\section*{Load-cell force on a growing crystal: a wrong derivation and its repair}

The load cell of a Czochralski puller carries the weight of the crystal plus a downward pull from the melt that clings to it. \textbf{The first derivation of this load given below is wrong.} It takes the weight of the whole raised meniscus and then adds the surface tension, which that weight already contains. A balance of weights exposes the error, and a force balance on the crystal alone removes it.

\subsection*{Model and conventions}

An axisymmetric crystal of mass $M_s$, seed included, hangs from the seed holder. The seed load $F$ is the downward force of the crystal on the holder, with the holder's own weight tared out. The solid--liquid interface is a flat horizontal disc of radius $R$ at height $h$. Its rim, where solid, melt and gas meet, is the triple line.

The melt has uniform density $\rho_l$ and uniform surface tension $\gamma$. It is quasi-static: nothing rotates, inertial and viscous forces are left out, and the pressure is hydrostatic. The gas around the crystal, the crucible and the load cell has a uniform pressure $p_0$ and therefore exerts no buoyancy. The height $z$ is measured upward from the level at which the melt pressure equals $p_0$, so that with the gravitational acceleration $g$
\begin{equation}
p(z)=p_0-\rho_l g z .
\label{eq:hydro}
\end{equation}
In a wide crucible, $z=0$ is the level of the flat melt far from the crystal.

The crucible has a flat floor at $z=-H$ and a vertical wall at radius $r=R_c$, which the melt surface is taken to meet at a right angle. The free surface $z(r)$ falls monotonically from $z(R)=h$ to the wall. Its inclination $\varphi$ to the horizontal is defined by $\tan\varphi=-dz/dr$. The meniscus angle $\alpha$ lies between the downward vertical and the tangent that leaves the triple line along the free surface, with $0<\alpha<\pi/2$. The boundary conditions are then
\begin{equation}
\sin\varphi(R)=\cos\alpha ,\qquad \varphi(R_c)=0 .
\label{eq:bc}
\end{equation}

The Young--Laplace law sets $p_0-p$ equal to $\gamma$ times the sum of the principal curvatures. For this surface of revolution the sum is $-r^{-1}\,d(r\sin\varphi)/dr$, and Eq.~\eqref{eq:hydro} gives
\begin{equation}
\frac{1}{r}\frac{d}{dr}\bigl(r\sin\varphi\bigr)=-\frac{z}{\ell^2},
\qquad
\ell=\sqrt{\frac{\gamma}{\rho_l g}} ,
\label{eq:YL}
\end{equation}
where $\ell$ is the capillary length.

The raised meniscus is all the liquid above $z=0$. It consists of the \emph{column} directly beneath the crystal, $r<R$, and the \emph{skirt} around it, $r>R$. Its volume is
\begin{equation}
V_m=\pi R^2h+V_{sk},
\qquad
V_{sk}=\int_R^{R_c}2\pi r\,z(r)\,dr .
\label{eq:vol}
\end{equation}

\subsection*{The wrong attempt}

The faulty argument runs as follows. The seed carries the solid. It also holds up the liquid that has been lifted, and since the skirt is lifted just as the column is, the column volume $\pi R^2h$ is replaced by the whole volume $V_m$. Finally, surface tension pulls on the triple line, of length $2\pi R$, with a downward component $\gamma\cos\alpha$ per unit length. Adding the three contributions gives
\begin{equation}
F_{\mathrm{wrong}}=M_s g+\rho_l g V_m+2\pi R\gamma\cos\alpha
\qquad\text{(wrong)}.
\label{eq:wrongstart}
\end{equation}

The skirt volume follows without solving for the profile. Multiply Eq.~\eqref{eq:YL} by $-2\pi\ell^2 r$, integrate from $R$ to $R_c$, and use Eq.~\eqref{eq:bc}:
\begin{equation}
V_{sk}=-2\pi\ell^2\Bigl[r\sin\varphi\Bigr]_{R}^{R_c}
=2\pi R\,\ell^2\cos\alpha .
\label{eq:skirt}
\end{equation}
Since $\rho_l g\ell^2=\gamma$, inserting this volume into Eq.~\eqref{eq:wrongstart} yields
\begin{equation}
F_{\mathrm{wrong}}=M_s g+\rho_l g\pi R^2h+4\pi R\gamma\cos\alpha
\qquad\text{(wrong)}.
\label{eq:wrongend}
\end{equation}
Every term is a force, and the expression reduces to $M_sg$ for a flat melt surface, $h\to0$ and $\alpha\to\pi/2$. Neither a check of dimensions nor this limit reveals the error.

\subsection*{The symptom: two scales read more than the whole charge}

Put the crucible on a second scale, tared for the empty crucible, and call its reading $F_c$. Crystal and melt together have two supports, the seed holder and the crucible. With $M_l$ the mass of the melt, equilibrium requires
\begin{equation}
F+F_c=(M_s+M_l)\,g .
\label{eq:total}
\end{equation}

The reading $F_c$ can be found without any knowledge of $F$. The pressure on the vertical wall acts horizontally. So does the surface tension there, because the melt meets the wall at a right angle. The vertical load comes from the excess pressure $\rho_l gH$ on the floor:
\begin{equation}
F_c=\rho_l gH\,\pi R_c^2 .
\end{equation}
The melt fills a cylinder of depth $H$ and the raised meniscus above it, so $M_l=\rho_l(\pi R_c^2H+V_m)$ and
\begin{equation}
F_c=M_l g-\rho_l gV_m .
\label{eq:crucible}
\end{equation}
The crucible is thus relieved of the weight of the raised meniscus. Adding Eq.~\eqref{eq:crucible} to Eq.~\eqref{eq:wrongstart} gives
\begin{equation}
F_{\mathrm{wrong}}+F_c=(M_s+M_l)\,g+2\pi R\gamma\cos\alpha ,
\label{eq:symptom}
\end{equation}
which contradicts Eq.~\eqref{eq:total}. Freezing moves mass from $M_l$ to $M_s$ and leaves their sum unchanged. According to Eq.~\eqref{eq:symptom}, the two scales together would nevertheless read more and more as the crystal widens at fixed $\alpha$, with nothing added to the charge. Surface tension acts between parts of the system of crystal and melt, so it cannot change the total weight of that system.

\subsection*{The faulty line}

The contradiction was reached without the integral in Eq.~\eqref{eq:skirt}. The fault therefore lies in the starting line, Eq.~\eqref{eq:wrongstart}, where the column was replaced by the whole meniscus and the surface tension was kept as well.

To see why the two cannot be combined, isolate the skirt as a free body and measure pressures relative to $p_0$. Its base lies at $z=0$, where the excess pressure vanishes, so the liquid below gives it no support. Its inner face, the cylinder $r=R$, receives horizontal pressure forces, and the forces at the crucible wall are horizontal too. The one remaining vertical support is the surface tension at the triple line. Hence
\begin{equation}
\rho_l gV_{sk}=2\pi R\gamma\cos\alpha ,
\label{eq:same}
\end{equation}
in agreement with Eq.~\eqref{eq:skirt}. The skirt hangs from the triple line, and the surface-tension force is the means by which its weight reaches the crystal. The two sides of Eq.~\eqref{eq:same} are one load written in two ways, and Eq.~\eqref{eq:wrongstart} contains both.

\subsection*{The mended derivation}

Draw a closed control surface around the solid, passing through the liquid immediately below the interface. It cuts the free surface along a circle of radius $R$. The tensions of the solid--gas and solid--liquid interfaces act inside this control surface and drop out of the balance. The upward force $F$ of the holder then balances three downward forces.

\begin{enumerate}
\item \emph{Gravity} acts on the enclosed mass with the force $M_sg$.

\item \emph{Pressure} acts on the whole control surface. A uniform pressure $p_0$ on a closed surface has no resultant, which leaves the departure from $p_0$ on the underside. By Eq.~\eqref{eq:hydro} this is $p(h)-p_0=-\rho_l gh$, a suction that is uniform over the flat interface. It pulls downward with the force $\rho_l gh\,\pi R^2$, the weight of the column.

\item \emph{Surface tension} acts where the control surface cuts the free surface, with a force $\gamma$ per unit length along the tangent. The radial components cancel around the circle, and the downward components add up to $2\pi R\gamma\cos\alpha$.
\end{enumerate}

The skirt lies outside the control surface, so its weight does not enter as a further term. For a flat interface and a quasi-static melt under gas of uniform pressure, the seed load is
\begin{equation}
\boxed{F=M_s g+\rho_l g\pi R^2h+2\pi R\gamma\cos\alpha .}
\label{eq:right}
\end{equation}
By Eqs.~\eqref{eq:vol} and \eqref{eq:same}, the same result can be written with the whole meniscus and no separate surface-tension term:
\begin{equation}
F=M_s g+\rho_l gV_m .
\label{eq:rightvol}
\end{equation}
Adding Eq.~\eqref{eq:crucible} to Eq.~\eqref{eq:rightvol} gives $(M_s+M_l)g$, so the two scales now satisfy Eq.~\eqref{eq:total}. The wrong result exceeds the right one by
\begin{equation}
\Delta F=F_{\mathrm{wrong}}-F=2\pi R\gamma\cos\alpha ,
\label{eq:error}
\end{equation}
which contains neither $M_s$ nor $h$.

\subsection*{Bounds on the interface height}

To compare $\Delta F$ with the true pull of the melt, $F_m=F-M_sg$, we need $h$. Take the crucible to be wide, so that $z\to0$ and $\varphi\to0$ far from the crystal. With $dz/dr=-\tan\varphi$, Eq.~\eqref{eq:YL} becomes
\begin{equation}
\sin\varphi\,\frac{d\varphi}{dz}=\frac{z}{\ell^2}+\frac{\sin\varphi}{r} .
\label{eq:YLz}
\end{equation}
Integration from $z=0$ to $z=h$, where $\cos\varphi=\sin\alpha$, gives
\begin{equation}
1-\sin\alpha=\frac{h^2}{2\ell^2}+\int_0^h\frac{\sin\varphi}{r}\,dz .
\label{eq:first}
\end{equation}
The right side of Eq.~\eqref{eq:YLz} is positive, so $\varphi$ is largest at the triple line. Together with $r\ge R$, this places the integral between $0$ and $h\cos\alpha/R$. Solving Eq.~\eqref{eq:first} with each of these two values brackets the height, $h_-\le h\le h_+$, with
\begin{equation}
h_+=\ell\sqrt{2(1-\sin\alpha)},\qquad
h_-=\sqrt{h_+^2+b^2}-b,\qquad
b=\frac{\ell^2\cos\alpha}{R} .
\label{eq:bounds}
\end{equation}

The error relative to the pull of the melt is
\begin{equation}
\frac{\Delta F}{F_m}=\left(1+\frac{Rh}{2\ell^2\cos\alpha}\right)^{-1} .
\label{eq:rel}
\end{equation}
Because $h_+$ does not depend on $R$, this ratio tends to 1 as $R\to0$ at fixed $\alpha$. In the limit of a thin crystal the wrong formula doubles the pull of the melt.

\subsection*{Size of the error for a 100 mm germanium crystal}

We represent the germanium crystal and its melt by a model with assumed round parameters: a melt density $\rho_l=5600$~kg/m$^3$, a solid density $\rho_s=5300$~kg/m$^3$, a surface tension $\gamma=0.6$~N/m and a growth angle $\alpha_0=15^\circ$. The growth angle is the fixed angle between the meniscus tangent and the downward continuation of the crystal's side, so $\alpha=\alpha_0$ while the diameter is constant. All the results that follow belong to this model.

Take the solid as a cylinder of diameter 100~mm and length 200~mm, with $g=9.81$~m/s$^2$. Its mass is $M_s=8.33$~kg. The capillary length is $\ell=3.30$~mm, and Eq.~\eqref{eq:bounds} puts the interface between 3.82~mm and 4.02~mm above the far melt level. The table lists the forces at both bounds.

\begin{center}
\begin{tabular}{lrr}
\hline
Force in N & at $h_-$ & at $h_+$ \\
\hline
Solid, $M_sg$ & 81.670 & 81.670 \\
Column, $\rho_l g\pi R^2h$ & 1.647 & 1.736 \\
Surface tension, $2\pi R\gamma\cos\alpha$ & 0.182 & 0.182 \\
Correct load, Eq.~\eqref{eq:right} & 83.500 & 83.589 \\
Wrong load, Eq.~\eqref{eq:wrongend} & 83.682 & 83.771 \\
\hline
\end{tabular}
\end{center}

The wrong load is too high by $\Delta F=0.182$~N. This is 0.22\,\% of the total load. By Eq.~\eqref{eq:rel} it is between 9.49\,\% and 9.95\,\% of the pull of the melt, about a tenth.

The error climbs toward the full pull of the melt as the crystal gets thinner, as the plot of $\Delta F/F_m$ against the diameter shows for fixed $\ell=3.30$~mm and $\alpha=15^\circ$. The true ratio lies between the two curves, which are Eq.~\eqref{eq:rel} evaluated at $h_-$ and at $h_+$. For wide crystals the curves merge and fall roughly as $1/R$, because the weight of the column grows as $R^2$ while $\Delta F$ grows only as $R$.

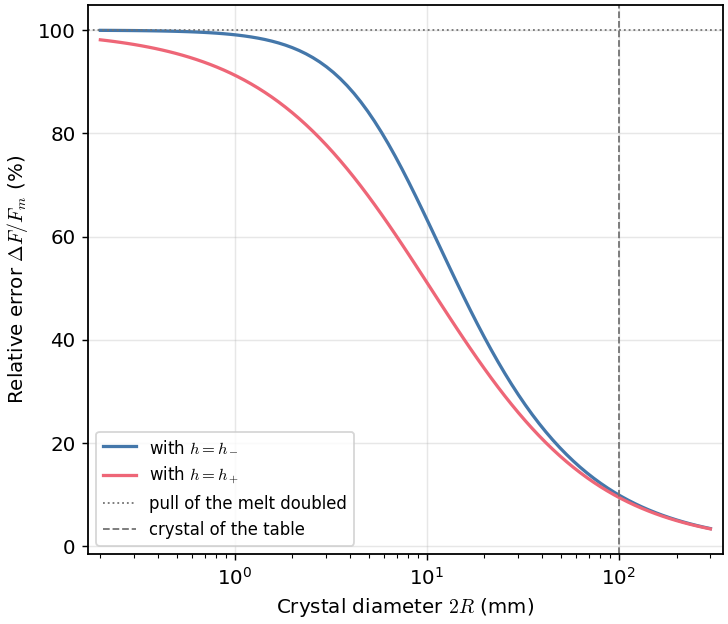

An estimator that subtracts the wrong meniscus force from a measured load, with $R$, $h$ and $\alpha$ known, finds a solid mass that is too low by $\Delta F/g=18.6$~g. That mass corresponds to a crystal length of $\Delta F/(\rho_s g\pi R^2)=0.446$~mm.

For diameter control from the rate of weight gain, let $L$ be the grown length, so that $dM_s/dL=\rho_s\pi R^2$. While $R$, $h$ and $\alpha$ stay constant, $\Delta F$ is a constant offset and both formulas give $dF/dL=\rho_s g\pi R^2$. A test of the weight gain during steady body growth therefore cannot detect the slip.

On a conical shoulder whose side leans outward by a constant angle $\theta$ from the vertical, $dR/dL=\tan\theta$ and $\alpha=\alpha_0+\theta$. The offset now grows with the radius. Its rate of growth, relative to the weight gain of the solid, is
\begin{equation}
\varepsilon=\frac{d(\Delta F)/dL}{\rho_s g\pi R^2}
=\frac{2\gamma\cos(\alpha_0+\theta)\tan\theta}{\rho_s gR^2} .
\label{eq:cone}
\end{equation}
For $\theta=30^\circ$ the model gives $\varepsilon=0.377\,\%$ as the shoulder reaches the full radius of 50~mm, and $\varepsilon=9.42\,\%$ at a radius of 10~mm. Since $\varepsilon$ varies as $R^{-2}$ along the cone, the relative error in the predicted weight gain is largest at the narrow start of the shoulder.